SOLUTION KEY: NOISE RESPONSE OF A LOSSY INPUT LINE

Question

An aluminium microstrip line on a silicon chip carries a 60 GHz signal from a source to a receiver. The line is treated as a model with an assumed attenuation of 1 dB/mm and a length of 1.5 mm. In the initial state its physical temperature is 290 K and the source is matched to it. Predict the sign and size of the response of the noise factor to each change below, first by reasoning and then by calculation. Each change starts again from the initial state.

(a) The line warms to 360 K at fixed loss.
(b) The line cools to 200 K at fixed loss.
(c) The length is doubled.
(d) The line warms to 360 K and its metal resistivity rises with temperature.
(e) The source acquires a reflection coefficient of magnitude 0.4.
(f) The noise temperature of the source drops to 100 K.

Conventions and premises

The available gain GA is the signal power available at the output divided by the signal power available from the source. The available loss is L = 1/GA. The noise factor F is the total available output noise divided by the part that comes from a source at T0 = 290 K. The noise figure is NF = 10 log₁₀ F, in dB. The effective input noise temperature Te is the source temperature that would produce the line's added noise at the output of a noiseless line with the same GA.

The line is linear and passive, and everything that absorbs signal power, metal and substrate alike, is at one temperature T. Its characteristic impedance Z₀ is real, and the line is reflection-free when both ends are terminated in Z₀. The bandwidth B is narrow enough for GA to be constant across it.

Thermal noise is taken in the Rayleigh-Jeans regime, hf ≪ kT, where the available power is kTB. Planck's thermal power is kTB·x/(eˣ − 1) with x = hf/(kT). At the coldest line temperature in the question, x = 0.0144 and the factor x/(eˣ − 1) is 0.9928. The key sets this factor to 1.

Governing result

Step 1. Let the source also be at T. Seen from the output, source and line together form a passive one-port at T. By Nyquist's theorem its available noise power is kTB.

Step 2. The source supplies GA·kTB of this power. Source noise and line noise are uncorrelated, so their powers add. The line therefore supplies

N = (1 − GA) kTB.

Step 3. N depends on the line and on the source impedance, but not on the source temperature. The same N holds when the source is at another temperature. Division by GA·kB refers it to the input:

Te = (L − 1) T.

Step 4. With the source at T0, the definition of F gives

F = 1 + Te/T0 = 1 + (L − 1) T/T0.

Subtraction of L gives F − L = (L − 1)(T/T0 − 1). For a line with L > 1, F equals L if and only if T = T0. A warmer line has F > L, and a colder one has F < L.

Check by slices. For the matched line, write L = e^τ and let u run from 0 at the input to τ at the output. A slice du absorbs the fraction du of a passing wave and emits kTB du towards the output, where the fraction e^−(τ−u) arrives. The integral over u is (1 − e^−τ) kTB, in agreement with Step 2.

Initial state

The loss is 1.50 dB, so L = 10^(loss/10) = 1.41. The line is at T0, which gives F = L = 1.41, NF = 1.50 dB and Te = 120 K.

(a) Warmer line, fixed loss

Reasoning. The output noise temperature with the source at T0 is GA·T0 + (1 − GA)·T, a weighted mean of source and line temperatures. Warming the line raises this mean while the signal gain stays fixed, so F rises. The excess F − 1 is proportional to T and must grow by the factor T/T0 = 1.24.

Calculation. The change is

ΔF = (L − 1) ΔT/T0 = 0.0996.

The new values are F = 1.51 and NF = 1.80 dB, an increase of 0.296 dB. The loss is still 1.50 dB.

Marking note. An answer that sets F = L predicts no change. It misses the whole response, because the loss is fixed and the emission is not.

(b) Colder line, fixed loss

Reasoning. The weighted mean now lies below T0, so F falls below L. It cannot fall below 1, since L − 1 and T are both non-negative. The excess F − 1 shrinks by the factor T/T0 = 0.690.

Calculation. F = 1 + (L − 1) T/T0 = 1.28, a decrease of 0.128. The noise figure is 1.09 dB, which is less than the loss of 1.50 dB.

This does not mean that the line attenuates the signal less. Signal and source noise are both divided by L, and the cold line adds less noise than a line at T0 would add.

(c) Doubled length

Reasoning. The second half adds the same noise temperature at its own input as the original line did. Referred to the input of the whole line, that contribution is multiplied by the loss L of the first half. The total is

Te′ = Te + L·Te = (1 + L) Te.

Since L > 1, Te more than doubles.

Calculation. The matched sections multiply their losses, so L′ = L² = 2.00. Then Te′ = (L² − 1) T = 289 K. The ratio to the initial value is 2.41, equal to 1 + L. The noise factor becomes 2.00.

Because the line is at T0, F′ = L², and the noise figure doubles from 1.50 dB to 3 dB. The doubling in decibels and the larger growth of Te describe the same change.

(d) Warmer line with rising resistivity

Additional premises. All attenuation is conductor loss in the skin-effect regime, with a fixed current pattern and fixed Z₀. The surface resistance is √(πfμρ), so τ is proportional to √ρ. The resistivity follows ρ = ρ₀[1 + β(T − T0)] with an assumed coefficient β = 0.004 1/K. The source remains matched.

Reasoning. Warming now acts twice: each absorbed fraction is replaced by stronger thermal emission, and the absorbed fraction itself grows. Both effects raise F, so the response exceeds that in (a). Differentiation at T = T0 separates them:

dF/dT = (L − 1)/T0 + (β/2) L ln L.

The first term is 0.00142 1/K and the second is 9.76 × 10⁻⁴ 1/K. Multiplied by ΔT = 70 K, their sum predicts ΔF ≈ 0.168.

Calculation. The exponent grows by the factor √(1 + βΔT) = 1.13. The loss becomes 1.70 dB, or L′ = 1.48. Hence

F′ = 1 + (L′ − 1) T/T0 = 1.59,

and ΔF = 0.181. The noise figure rises to 2.02 dB. The linear estimate has the correct sign and lies below the full change.

The plot below shows F against the line temperature for a matched source and a line of 1.5 mm, once with the loss fixed at its initial value and once with the resistivity law for β = 0.004 1/K. Both curves cross the initial loss L at T0 = 290 K, and the one with varying resistivity is steeper, so it lies higher on the warm side and lower on the cold side.

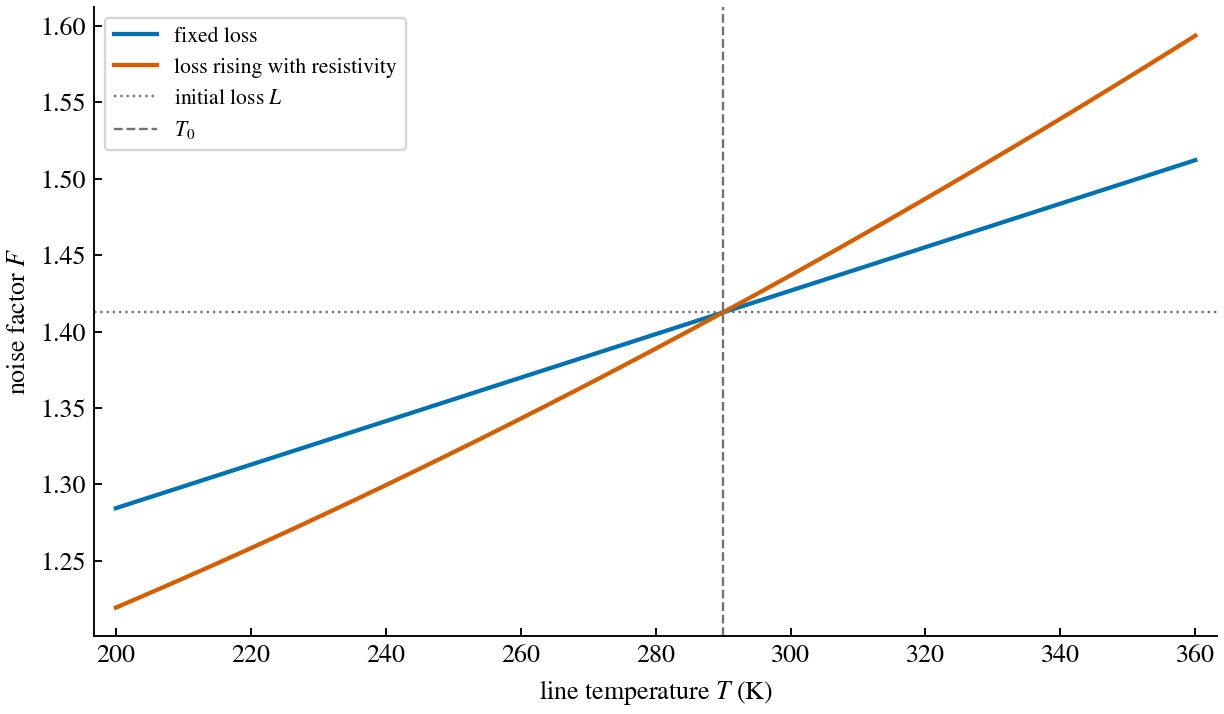

(e) Mismatched source

Reasoning. The line is unchanged, but its available loss depends on the source impedance. Let r be the magnitude of the source reflection coefficient referred to Z₀, and let g = 1/L be the power transmission of the matched line.

A source with available power P launches P(1 − r²) into a reflection-free line. The power gP(1 − r²) reaches a matched load. Looking back into the output, a wave crosses the line twice and meets reflection magnitude gr. The available output power is therefore gP(1 − r²)/(1 − g²r²). The new available loss is

L′ = (L² − r²)/[L(1 − r²)].

Subtraction of 1 gives

L′ − 1 = (L − 1)(1 + r²/L)/(1 − r²).

For 0 < r < 1 the factor after L − 1 exceeds 1, so both Te and F rise.

Calculation. The factor is 1.33. It gives L′ = 1.55 and Te′ = 159 K. Since the line is at T0, F′ = L′, and the noise figure is 1.89 dB.

Check by noise waves. By Bosma's theorem a matched line at uniform temperature emits uncorrelated waves from its two ends, each of power (1 − g)kTB. The wave sent towards the source returns with the factor gr². The available added noise at the output is

(1 − g)(1 + gr²) kTB/(1 − g²r²).

This equals (1 − GA′) kTB with GA′ = 1/L′, as Step 2 requires.

Marking note. Multiplying L by 1/(1 − r²) gives 1.68, which is too large. That product refers to power delivered to a load Z₀, whereas F uses available power at the output.

(f) Colder source

Reasoning. F is defined with a source at T0, and Te depends on the line and the source impedance. Neither quantity changes. The loss of signal-to-noise ratio in operation does change, because the same added noise is compared with a weaker source noise.

Calculation. Let S be the available signal power and Ts the source noise temperature. The input ratio is S/(kTsB), and the output ratio is S/[k(Ts + Te)B]. Their quotient is

D = 1 + Te/Ts = 1 + (L − 1) T/Ts.

At Ts = T0 this quotient equals F. At Ts = 100 K it is 2.20, or 3.42 dB, while the noise figure remains 1.50 dB.

Summary of answers

Initial state: F = 1.41, NF = 1.50 dB.
(a) Warmer line, fixed loss: F rises to 1.51, NF = 1.80 dB.
(b) Colder line, fixed loss: F falls to 1.28, NF = 1.09 dB.
(c) Doubled length: F rises to 2.00, NF = 3 dB.
(d) Warmer line, rising resistivity: F rises to 1.59, NF = 2.02 dB.
(e) Mismatched source: F rises to 1.55, NF = 1.89 dB.
(f) Colder source: F stays at 1.41; the signal-to-noise loss rises to 3.42 dB.

These values belong to the model line with its assumed attenuation and, in (d), its assumed resistivity coefficient.